# Mean capture and emission times of an oxide trap with metastable states

## Question

I am modelling one hole trap in the gate oxide of a SiON pFET with a gate of 150 nm × 100 nm. The trap has a stable neutral state 1, a stable positive state 2, a metastable positive state 2′ and a metastable neutral state 1′. Capture runs as 1 ⇌ 2′ → 2. Emission can return through 2′ or through 1′.

How do I derive the mean capture time $\tau_c$, and why does it saturate at high field? How do the two emission paths combine, and how can the same scheme give both a bias-independent $\tau_e$ (a "fixed" trap) and a bias-dependent one (a "switching" trap)?

## Answer

Treat both times as mean first-passage times of a Markov chain. The capture time follows from two linear equations. For emission, the path *fluxes* add, and the time spent in the metastable states enters as a separate correction.

### Premises and conventions

1. The defect jumps between its states as a continuous-time Markov chain. $k_{ij}$ is the rate from $i$ to $j$, and the bias is constant during each passage.
2. $\tau_c$ is the mean time to the first arrival in 2 after a start in 1. $\tau_e$ is the mean time to the first arrival in 1 after a start in 2. A visit to 2′ alone does not count as a completed capture.
3. The steps 1 ⇌ 2′ and 1′ ⇌ 2 exchange a hole with the channel. The steps 2′ ⇌ 2 and 1 ⇌ 1′ are structural and leave the charge unchanged.
4. The channel is the sole carrier reservoir. It has one temperature $T$ and one Fermi level, and the rates obey detailed balance with respect to it.
5. $F$ is the oxide field, positive when it points from channel to gate, as under negative gate bias. The defect sits at depth $x$ from the channel. The separation between the valence band edge at the channel surface and the Fermi level is held fixed while $F$ varies.

All rates are positive unless a path is explicitly closed. The chain is finite and the target can be reached from every state, so the mean times below are finite.

### Step 1: capture through 2′

First close the path through 1′. Let $T_1$ and $T_{2'}$ be the mean times to reach 2 from 1 and from 2′.

From state 1 the sole exit leads to 2′, after a mean wait $1/k_{12'}$:

$$T_1=\frac{1}{k_{12'}}+T_{2'} .$$

From 2′ the total exit rate is $k_{2'1}+k_{2'2}$. The jump goes back to 1 with probability $k_{2'1}/(k_{2'1}+k_{2'2})$; otherwise the passage ends. Hence

$$T_{2'}=\frac{1+k_{2'1}T_1}{k_{2'1}+k_{2'2}} .$$

Insert this into the first equation and collect $T_1$:

$$T_1\,\frac{k_{2'2}}{k_{2'1}+k_{2'2}}=\frac{1}{k_{12'}}+\frac{1}{k_{2'1}+k_{2'2}} .$$

Multiplication by $(k_{2'1}+k_{2'2})/k_{2'2}$ gives

$$\boxed{\;\tau_c^{(2')}=\frac{k_{12'}+k_{2'1}+k_{2'2}}{k_{12'}k_{2'2}}=\frac{1}{k_{12'}}+\frac{1}{k_{2'2}}\left(1+\frac{k_{2'1}}{k_{12'}}\right)\;}$$

The superscript names the open path.

**Check from the full distribution.** Let $P_1$ and $P_{2'}$ be the probabilities of being in 1 and 2′ before the first arrival in 2:

$$\dot P_1=-k_{12'}P_1+k_{2'1}P_{2'},\qquad \dot P_{2'}=k_{12'}P_1-(k_{2'1}+k_{2'2})P_{2'} .$$

The solutions decay with two rates $s_1<s_2$ that satisfy

$$s_1+s_2=k_{12'}+k_{2'1}+k_{2'2},\qquad s_1s_2=k_{12'}k_{2'2}.$$

They are real and distinct because

$$(s_1+s_2)^2-4s_1s_2=(k_{12'}-k_{2'2})^2+k_{2'1}^2+2k_{2'1}(k_{12'}+k_{2'2})>0 .$$

The initial conditions $P_{2'}(0)=0$ and $\dot P_{2'}(0)=k_{12'}$ fix $P_{2'}(t)$. The density of capture times is $g(t)=k_{2'2}P_{2'}(t)$, so

$$g(t)=\frac{k_{12'}k_{2'2}}{s_2-s_1}\left(e^{-s_1t}-e^{-s_2t}\right).$$

Its mean is

$$\int_0^\infty t\,g(t)\,dt=\frac{s_1s_2}{s_2-s_1}\left(\frac1{s_1^2}-\frac1{s_2^2}\right)=\frac{s_1+s_2}{s_1s_2},$$

which is the boxed result again.

### Step 2: why capture saturates

A positive charge at depth $x$ has its energy lowered by $qxF$ relative to a hole in the channel. Define

$$u=\frac{qxF}{k_BT}.$$

Detailed balance then multiplies $k_{12'}/k_{2'1}$ by $e^{u}$. To divide this factor between the two directions, I take as a further premise a constant $\gamma$ with $0<\gamma<1$:

$$k_{12'}=k_{12'}^0e^{\gamma u},\qquad k_{2'1}=k_{2'1}^0e^{-(1-\gamma)u}.$$

The superscript 0 marks the value extrapolated to $F=0$.

The states 2′ and 2 carry the same charge. I place them and the saddle between them at the same depth, so the field shifts all three energies equally. The barriers, and with them $k_{2'2}$ and $k_{22'}$, are independent of $F$. Therefore

$$\tau_c^{(2')}(F)=\frac{e^{-\gamma u}}{k_{12'}^0}+\frac{1}{k_{2'2}}\left(1+\frac{k_{2'1}^0}{k_{12'}^0}e^{-u}\right)\;\xrightarrow{\;u\to\infty\;}\;\frac1{k_{2'2}} .$$

Both field-dependent terms fall with $F$. What remains is the structural step 2′ → 2, which the field does not accelerate.

### Step 3: two metastable states in parallel

Now let a passage from a start state $A$ to a target $B$ run through either of two intermediates $i$. Write

- $\alpha_i$ for the rate $A\to i$,
- $\beta_i$ for the rate $i\to A$,
- $\omega_i$ for the rate $i\to B$.

The same first-step argument gives

$$T_i=\frac{1+\beta_iT_A}{\beta_i+\omega_i},\qquad T_A\sum_i\alpha_i=1+\sum_i\alpha_iT_i .$$

Insert $T_i$ and use $\alpha_i-\alpha_i\beta_i/(\beta_i+\omega_i)=\alpha_i\omega_i/(\beta_i+\omega_i)$:

$$\boxed{\;T_A=\frac{1+\sum_i m_i}{\sum_i R_i},\qquad R_i=\frac{\alpha_i\omega_i}{\beta_i+\omega_i},\quad m_i=\frac{\alpha_i}{\beta_i+\omega_i}\;}$$

$R_i$ is the rate of leaving $A$ towards $i$, times the probability of then reaching $B$ instead of returning. The number $m_i$ accounts for the time spent in $i$.

With one path open, $T^{(i)}=(1+m_i)/R_i$. Compare the sum of these single-path rates with the true rate $1/T_A$:

$$T_A\left(\frac1{T^{(1)}}+\frac1{T^{(2)}}\right)=\frac{R_1\left(1+\dfrac{m_2}{1+m_1}\right)+R_2\left(1+\dfrac{m_1}{1+m_2}\right)}{R_1+R_2}.$$

The right side is a weighted mean of two numbers, each between 1 and $1+\max(m_1,m_2)$. So the rule "add the reciprocal times" overestimates the rate, by at most the factor $1+\max(m_1,m_2)$. It becomes accurate when both $m_i\ll1$.

### Step 4: fixed and switching emission

For emission, $A=2$ and $B=1$. The two fluxes are

$$R_{2'}=\frac{k_{22'}k_{2'1}}{k_{2'2}+k_{2'1}},\qquad R_{1'}=\frac{k_{21'}k_{1'1}}{k_{1'2}+k_{1'1}},$$

and the two dwell terms are

$$m_{2'}=\frac{k_{22'}}{k_{2'2}+k_{2'1}},\qquad m_{1'}=\frac{k_{21'}}{k_{1'2}+k_{1'1}}.$$

Thus

$$\tau_e=\frac{1+m_{2'}+m_{1'}}{R_{2'}+R_{1'}} .$$

**Path through 2′.** Alone it gives

$$\tau_e^{(2')}=\frac1{k_{22'}}+\frac1{k_{2'1}}\left(1+\frac{k_{2'2}}{k_{22'}}\right)=\frac1{k_{22'}}\left(1+\frac{k_{22'}+k_{2'2}}{k_{2'1}}\right).$$

As long as $k_{2'1}\gg k_{22'}+k_{2'2}$, this is close to $1/k_{22'}$ and independent of bias. That is the fixed trap. The plateau ends when the field has reduced $k_{2'1}$ to the order of $k_{22'}+k_{2'2}$.

**Path through 1′.** Here the first step, 2 → 1′, returns the hole to the channel. With the same $\gamma$,

$$k_{21'}=k_{21'}^0e^{-(1-\gamma)u},\qquad k_{1'2}=k_{1'2}^0e^{\gamma u}.$$

The neutral states 1 and 1′ do not shift with the field, and I take the saddle between them as neutral too, so $k_{1'1}$ and $k_{11'}$ are constant. The single-path time is

$$\tau_e^{(1')}=\frac1{k_{1'1}}+\frac{e^{(1-\gamma)u}}{k_{21'}^0}+\frac{k_{1'2}^0}{k_{21'}^0k_{1'1}}\,e^{u},$$

which grows with $F$.

If $R_{1'}$ exceeds $R_{2'}$ at low field while $m_{1'}\ll1$, lowering the gate bias opens this faster path and $\tau_e$ drops. That is the switching trap. If $R_{1'}\ll R_{2'}$ and $m_{1'}\ll1$ over the whole bias range, the trap follows the 2′ path and stays fixed on its plateau.

### Step 5: when may capture ignore 1′?

Detailed balance also ties the two paths together. Around the closed loop 1 → 2′ → 2 → 1′ → 1, the energy differences cancel, so

$$k_{12'}k_{2'2}k_{21'}k_{1'1}=k_{2'1}k_{22'}k_{1'2}k_{11'} .$$

This fixes $k_{11'}$ once the other seven rates are chosen. The factors in $u$ cancel, so the condition holds at every field.

Let $R^c_i$ be the capture fluxes:

$$R^c_{2'}=\frac{k_{12'}k_{2'2}}{k_{2'1}+k_{2'2}},\qquad R^c_{1'}=\frac{k_{11'}k_{1'2}}{k_{1'1}+k_{1'2}} .$$

Divide each by the emission flux through the same state and use the loop condition:

$$\frac{R^c_{2'}}{R_{2'}}=\frac{k_{12'}k_{2'2}}{k_{2'1}k_{22'}}=\frac{k_{11'}k_{1'2}}{k_{21'}k_{1'1}}=\frac{R^c_{1'}}{R_{1'}} .$$

At any one bias, therefore, the two paths share capture and emission in the same proportion. The capture formula of Step 1 applies where $R_{1'}\ll R_{2'}$ and $k_{11'}\ll k_{1'1}+k_{1'2}$. A switching trap can satisfy this at the stress bias and violate it at the recovery bias, where its emission runs through 1′.

### Numerical illustration

Take one defect in the 150 nm × 100 nm device at 400 K. The following parameters are assumed, so the results belong to this model defect:

- depth $x=$ 0.6 nm, oxide thickness $t_{ox}=$ 2 nm, relative permittivity $\varepsilon_r=$ 5, and $\gamma=$ 0.5;
- charge exchange with 2′: $k_{12'}^0=$ 10 s⁻¹ and $k_{2'1}^0=$ 10⁶ s⁻¹;
- structural steps in the positive state: $k_{2'2}=$ 100 s⁻¹ and $k_{22'}=$ 0.1 s⁻¹;
- path through 1′: $k_{21'}^0=$ 2 s⁻¹, $k_{1'2}^0=$ 10 s⁻¹ and $k_{1'1}=$ 50 s⁻¹.

The loop condition then gives $k_{11'}=$ 0.100 s⁻¹.

The gate area sets the height of the electrical step. Spread the charge $q$ uniformly over the gate area $WL$ at depth $x$, and hold the channel charge fixed. The field between channel and defect plane stays the same, while the field between defect plane and gate rises by $q/(\varepsilon_r\varepsilon_0WL)$. The gate voltage must therefore become more negative by

$$|\Delta V|=\frac{q\,(t_{ox}-x)}{\varepsilon_r\varepsilon_0WL},$$

which is 0.338 mV here.

The times follow from the formulas above. "Via 2′" means that the path through 1′ is closed, and "both" means the complete four-state scheme.

| $F$ (V/nm) | $\tau_c$ via 2′ (s) | $\tau_c$ both (s) | $\tau_e$ via 2′ (s) | $\tau_e$ both (s) |
|---|---|---|---|---|
| 0.1 | 175 | 26.3 | 10.0 | 1.52 |
| 0.4 | 0.960 | 0.887 | 10.0 | 9.27 |
| 0.8 | 0.0110 | 0.0110 | 11.1 | 11.1 |

**Capture.** At the highest field, $\tau_c^{(2')}$ lies 9.9 % above its floor $1/k_{2'2}=$ 0.0100 s. The two capture columns differ there by less than one per cent, so the three-state formula describes capture at this stress field. At the lowest field they differ by a factor of 6.66, because the path through 1′ then carries most of the flux.

**Emission.** With 1′ closed, the emission time changes by a factor of 1.11 between the lowest and highest fields, and the defect acts as a fixed trap. With 1′ open, the factor is 7.29, and it acts as a switching trap. At the lowest field, adding the reciprocal single-path times would give 1.514 s, against 1.517 s from the complete formula. The difference has the sign derived in Step 3.

Steps 2 and 4 appear together when the mean capture and emission times of the model defect are plotted against the oxide field $F$, at 400 K and with all other parameters held at the values above. Both capture curves fall with the field and level off at the floor $1/k_{2'2}$. Towards low field, $\tau_e$ stays on its plateau if only the path through 2′ is open (fixed trap) and drops if the path through 1′ is open as well (switching trap); at high field the two emission curves merge and rise.

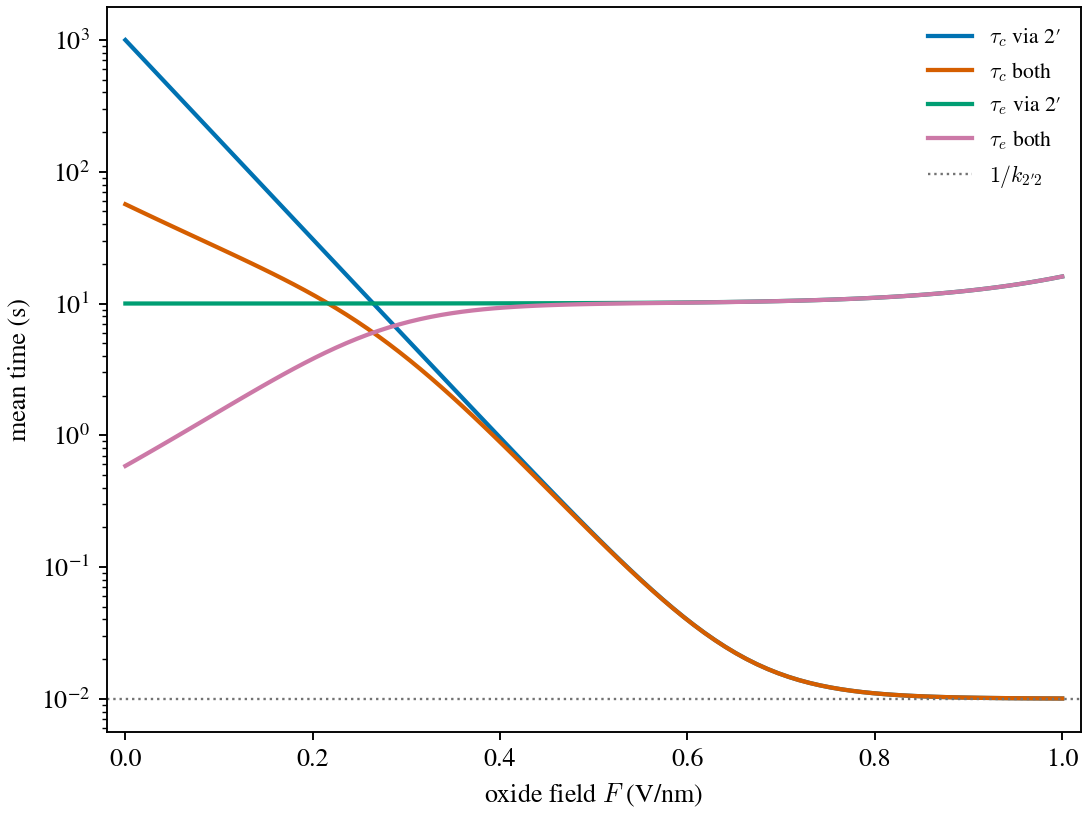

